## Appendix: Diffusion-limited growth with ion-enhanced mobility near the surface

Fluorine enters SiO$_2$ through the outer surface, crosses the layer that it has already modified, and is bound at the boundary with unmodified oxide. Bombardment by Ar ions makes the fluorine mobile, and this effect decays with depth. The layer thickness $x(t)$ then follows from a flux balance. It grows parabolically while the layer is thin compared with the decay length, and logarithmically in time once it is thick.

### 1. Premises and conventions

The depth $z$ is measured inward from the outer surface, at $z=0$. The modified layer occupies $0<z<x(t)$, and $x(0)=0$. A flux $J$ is positive when it points inward. Concentrations are numbers of fluorine atoms per unit volume. The premises are as follows.

1. **Geometry.** The problem is one-dimensional. The outer surface stays in place: the layer is neither removed nor swollen during the exposure.
2. **Mobility.** Under a steady ion flux the diffusivity of mobile fluorine in the layer is
$$D(z)=D_i\,e^{-z/R},$$
with constant $D_i$ and $R$. Ions act on the transport through $D(z)$ alone.
3. **Flux law.** Mobile fluorine of concentration $C(z,t)$ obeys
$$J=-D(z)\,\frac{\partial C}{\partial z}.$$
A uniform concentration therefore carries no flux, even where $D$ varies with depth.
4. **Supply.** The surface concentration is held at $C(0,t)=C_0$.
5. **Fast interface reaction.** Fluorine that reaches $z=x$ is bound at once, so that $C(x,t)=0$.
6. **Capture.** Modification binds $N$ fluorine atoms per unit volume of layer. Bound fluorine is immobile and is counted separately from $C$. There is no capture or release inside the layer.
7. **Quasi-steady transport.** At each instant the concentration profile is the steady one for the current thickness. Section 7 derives a bound on the error that this premise introduces.

Two dimensionless variables are used throughout:
$$u=\frac{x}{R},\qquad \tau=\frac{C_0D_i\,t}{N R^2}.$$

### 2. Flux through a layer of given thickness

Without capture inside the layer, conservation of mobile fluorine reads
$$\frac{\partial C}{\partial t}=-\frac{\partial J}{\partial z}.$$
Under the quasi-steady premise the left side is set to zero, so $J$ does not depend on $z$. Dividing the flux law by $D(z)$ and integrating across the layer gives
$$J\int_0^x\frac{dz}{D(z)}=-\int_0^x\frac{\partial C}{\partial z}\,dz=C(0)-C(x)=C_0 .$$
The integral on the left is the diffusion resistance of the layer. With the stated diffusivity it is
$$\int_0^x\frac{dz}{D(z)}=\frac{1}{D_i}\int_0^x e^{z/R}\,dz=\frac{R}{D_i}\left(e^{x/R}-1\right).$$
Hence
$$J=\frac{C_0D_i}{R\left(e^{x/R}-1\right)} .$$

The profile follows when the same integration is stopped at depth $z$:
$$C(z)=C_0-J\,\frac{R}{D_i}\left(e^{z/R}-1\right)=C_0\,\frac{e^{x/R}-e^{z/R}}{e^{x/R}-1}.$$
It equals $C_0$ at the surface and zero at the interface, as required. In terms of the distance $d=x-z$ from the interface it becomes
$$\frac{C}{C_0}=\frac{1-e^{-d/R}}{1-e^{-x/R}} .$$
For $x\gg R$ the denominator tends to 1. The concentration then falls from near $C_0$ to zero within a few lengths $R$ of the interface, because the resistance per unit depth, $1/D(z)$, is largest there.

### 3. The growth law

When the interface advances by $dx$, it binds $N\,dx$ fluorine atoms per unit area. These are delivered by the flux in the time $dt$, so
$$N\frac{dx}{dt}=J=\frac{C_0D_i}{R\left(e^{x/R}-1\right)} .$$
The variables separate:
$$N R\left(e^{x/R}-1\right)dx=C_0D_i\,dt .$$
Integration from $x=0$ at $t=0$ gives
$$N R\left[R\left(e^{x/R}-1\right)-x\right]=C_0D_i\,t ,$$
and division by $NR^2$ yields the growth law
$$\boxed{\,e^{x/R}-1-\frac{x}{R}=\frac{C_0D_i\,t}{N R^2}\,}$$
or, in dimensionless form,
$$g(u)=\tau,\qquad g(u)=e^u-1-u .$$

The choice of flux law enters this result. If the flux were instead $J=-\partial(DC)/\partial z$, a constant $J$ would make the product $DC$ linear in $z$. It would fall from $D_iC_0$ at the surface to zero at the interface, giving $J=C_0D_i/x$ and $x^2=2C_0D_it/N$ at every thickness. The logarithmic regime thus rests on premise 3 together with the decay of $D(z)$.

### 4. One depth for each time, and an explicit form

The function $g$ vanishes at $u=0$, its derivative $g'(u)=e^u-1$ is positive for $u>0$, and $g$ grows without bound. Each $\tau\ge0$ therefore belongs to one value $u\ge0$.

This value can be written with the Lambert function, defined by $W e^W=y$. Set $w=-(1+u+\tau)$. The growth law states that $1+u+\tau=e^u$, so $w=-e^u$ and
$$w\,e^w=-e^u\,e^{-(1+u+\tau)}=-e^{-(1+\tau)} .$$
Since $u$ and $\tau$ are not negative, $w\le-1$. This selects the lower real branch $W_{-1}$, and
$$\frac{x}{R}=-1-\tau-W_{-1}\!\left(-e^{-(1+\tau)}\right).$$

### 5. Thin layers: parabolic growth

The exponential series gives
$$g(u)=\frac{u^2}{2}+\frac{u^3}{6}+\frac{u^4}{24}+\dots$$
Keeping the first term for $u\ll1$ leads to $u^2=2\tau$, which is the parabolic law
$$x_p=\sqrt{\frac{2C_0D_i\,t}{N}} .$$
The length $R$ has cancelled: a thin layer has the diffusivity $D_i$ throughout.

The approach to this limit can be bounded. All terms of the series are positive, so $g(u)\ge u^2/2$, which means $x\le x_p$. In the other direction, $(j+2)!\ge 2\,j!$ for $j\ge0$, and therefore
$$g(u)=u^2\sum_{j=0}^{\infty}\frac{u^j}{(j+2)!}\le\frac{u^2}{2}\,e^u .$$
Since $g(u)=\tau=x_p^2/(2R^2)$, the two inequalities combine to
$$1\le\frac{x_p}{x}\le e^{x/(2R)} .$$
The ratio tends to 1 as $x/R\to0$.

The first corrections follow by inserting $u=s+as^2+bs^3+\dots$, with $s=\sqrt{2\tau}$, into $g(u)=s^2/2$. The terms in $s^3$ require $a+1/6=0$. The terms in $s^4$ require
$$\frac{a^2}{2}+b+\frac{a}{2}+\frac{1}{24}=0 .$$
Thus $a=-1/6$ and $b=1/36$, so
$$\frac{x}{R}=s-\frac{s^2}{6}+\frac{s^3}{36}+\dots$$
With dimensions restored, the leading correction to the parabolic depth is $-C_0D_it/(3NR)$.

### 6. Thick layers: logarithmic growth

Taking the logarithm of $e^u=\tau+1+u$ gives
$$u=\ln\tau+\ln\!\left(1+\frac{1+u}{\tau}\right).$$
The second term is positive. It is at most $(1+u)/\tau$, because $\ln(1+y)\le y$ for $y\ge0$. Section 5 showed that $u\le\sqrt{2\tau}$. Together,
$$0<\frac{x}{R}-\ln\tau\le\frac{1+\sqrt{2\tau}}{\tau} .$$
The right side tends to zero as $\tau\to\infty$. Hence the difference between the depth and
$$x_l=R\ln\!\left(\frac{C_0D_i\,t}{N R^2}\right)$$
itself tends to zero, which is stronger than a ratio tending to 1.

The growth rate shows the same behaviour. Differentiating $g(u)=\tau$ with respect to $\ln\tau$ gives
$$\frac{du}{d\ln\tau}=\frac{g(u)}{g'(u)}=\frac{e^u-1-u}{e^u-1}<1\qquad(u>0),$$
and this tends to 1 for large $u$. A tenfold increase of the exposure time therefore deepens the layer by less than $R\ln10$, and the gain approaches $R\ln10$ at long times.

### 7. Error of the quasi-steady premise

Now drop premise 7 and keep the others. The full problem is
$$\frac{\partial C}{\partial t}=\frac{\partial}{\partial z}\!\left(D\frac{\partial C}{\partial z}\right),\qquad C(0,t)=C_0,\qquad C(x,t)=0,$$
$$N\frac{dx}{dt}=-D(x)\left.\frac{\partial C}{\partial z}\right|_{z=x}.$$
Consider the solution that starts from zero thickness with concentrations between the two boundary values. The maximum principle for the diffusion equation then keeps $0\le C\le C_0$.

Define the resistance down to depth $z$,
$$\varphi(z)=\int_0^z\frac{dz'}{D(z')}=\frac{R}{D_i}\left(e^{z/R}-1\right),$$
and use it as a weight for the mobile fluorine. The moving limit contributes nothing to the time derivative, because $C(x,t)=0$:
$$\frac{d}{dt}\int_0^x\varphi\,C\,dz=\int_0^x\varphi\,\frac{\partial}{\partial z}\!\left(D\frac{\partial C}{\partial z}\right)dz .$$
Integrate by parts, with $\varphi(0)=0$ and $\varphi'D=1$:
$$\frac{d}{dt}\int_0^x\varphi\,C\,dz=\varphi(x)D(x)\left.\frac{\partial C}{\partial z}\right|_{z=x}-\int_0^x\frac{\partial C}{\partial z}\,dz=-N\varphi(x)\frac{dx}{dt}+C_0 .$$
Integration over time from $x=0$ gives
$$N\int_0^x\varphi\,dz+\int_0^x\varphi\,C\,dz=C_0t,\qquad \int_0^x\varphi\,dz=\frac{R^2}{D_i}\,g\!\left(\frac{x}{R}\right).$$
Dropping the second integral recovers the growth law of Section 3. Since $0\le C\le C_0$, that integral lies between zero and $C_0\int_0^x\varphi\,dz$. After division by $NR^2/D_i$,
$$g(u)\le\tau\le\left(1+\frac{C_0}{N}\right)g(u),$$
where $u$ belongs to the full problem.

Let $u_q$ be the quasi-steady value, $g(u_q)=\tau$. The first inequality gives $u\le u_q$. The second gives $\ln g(u_q)-\ln g(u)\le\ln(1+C_0/N)$. Section 6 implies $d\ln g/du=g'/g>1$, so the difference in $u$ is no larger than the difference in $\ln g$:
$$0\le x_q-x\le R\ln\!\left(1+\frac{C_0}{N}\right).$$
A relative bound follows as well. The series for $g(u)/u^2$ has positive coefficients and hence increases with $u$, so $g(u_q)/g(u)\ge(u_q/u)^2$ and
$$1\le\frac{x_q}{x}\le\sqrt{1+\frac{C_0}{N}} .$$
The quasi-steady law thus overestimates the depth, if at all, by an amount that vanishes as $C_0/N\to0$.

### 8. Numerical illustration: fluorine in a model oxide under Ar ions

Take a model SiO$_2$ layer under steady Ar ion bombardment, with these assumed parameters:

- surface diffusivity $D_i=$ 10⁻¹³ cm$^2$/s,
- decay length $R=$ 2 nm,
- mobile surface concentration $C_0=$ 10²¹ cm$^{-3}$,
- bound fluorine density $N=$ 2 × 10²² cm$^{-3}$.

The results belong to this model. For an exposure of 60 s,
$$\tau=\frac{C_0D_i\,t}{N R^2}$$
has the value 7.50. The root of $e^u-1-u=\tau$ is $u=$ 2.39, and the depth is $x=Ru=$ 4.78 nm. The table adds a shorter and a longer exposure and compares each depth with the two limiting forms.

| $t$ (s) | $\tau$ | $x$ (nm) | parabolic $x_p$ (nm) | logarithmic $x_l$ (nm) |
|---|---|---|---|---|
| 1 | 0.125 | 0.923 | 1 | negative, since $\tau<1$ |
| 60 | 7.50 | 4.78 | 7.75 | 4.03 |
| 600 | 75 | 8.77 | 24.5 | 8.63 |

At the shortest exposure the parabolic form exceeds the depth by 0.077 nm. At the longest, the logarithmic form falls short by 0.14 nm, while the parabolic form is too large by 15.7 nm. The tenfold increase from 60 s to 600 s adds 4.00 nm, which is below the long-time gain $R\ln10=$ 4.61 nm.

The depth passes from near the parabolic curve at short exposures to near the logarithmic line at long ones. Plotted are $x$, $x_p$ and $x_l$ against the exposure time on a logarithmic axis, with $D_i=$ 10⁻¹³ cm$^2$/s, $R=$ 2 nm, $C_0=$ 10²¹ cm$^{-3}$ and $N=$ 2 × 10²² cm$^{-3}$ held fixed.

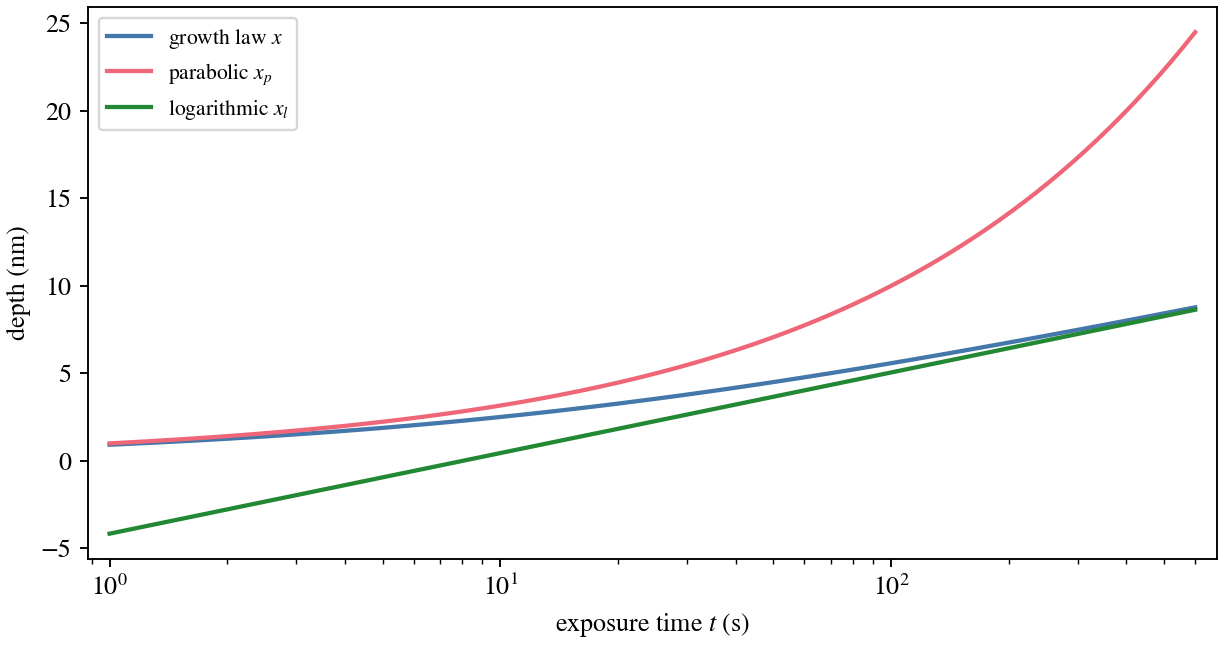

The ratio $C_0/N$ is 0.0500. By Section 7, the quasi-steady depths exceed those of the full diffusion problem by at most 0.098 nm, and by at most 2.5 % of the full-problem depth. For the exposure of 60 s, the depth in the full problem therefore lies between 4.70 nm and 4.78 nm.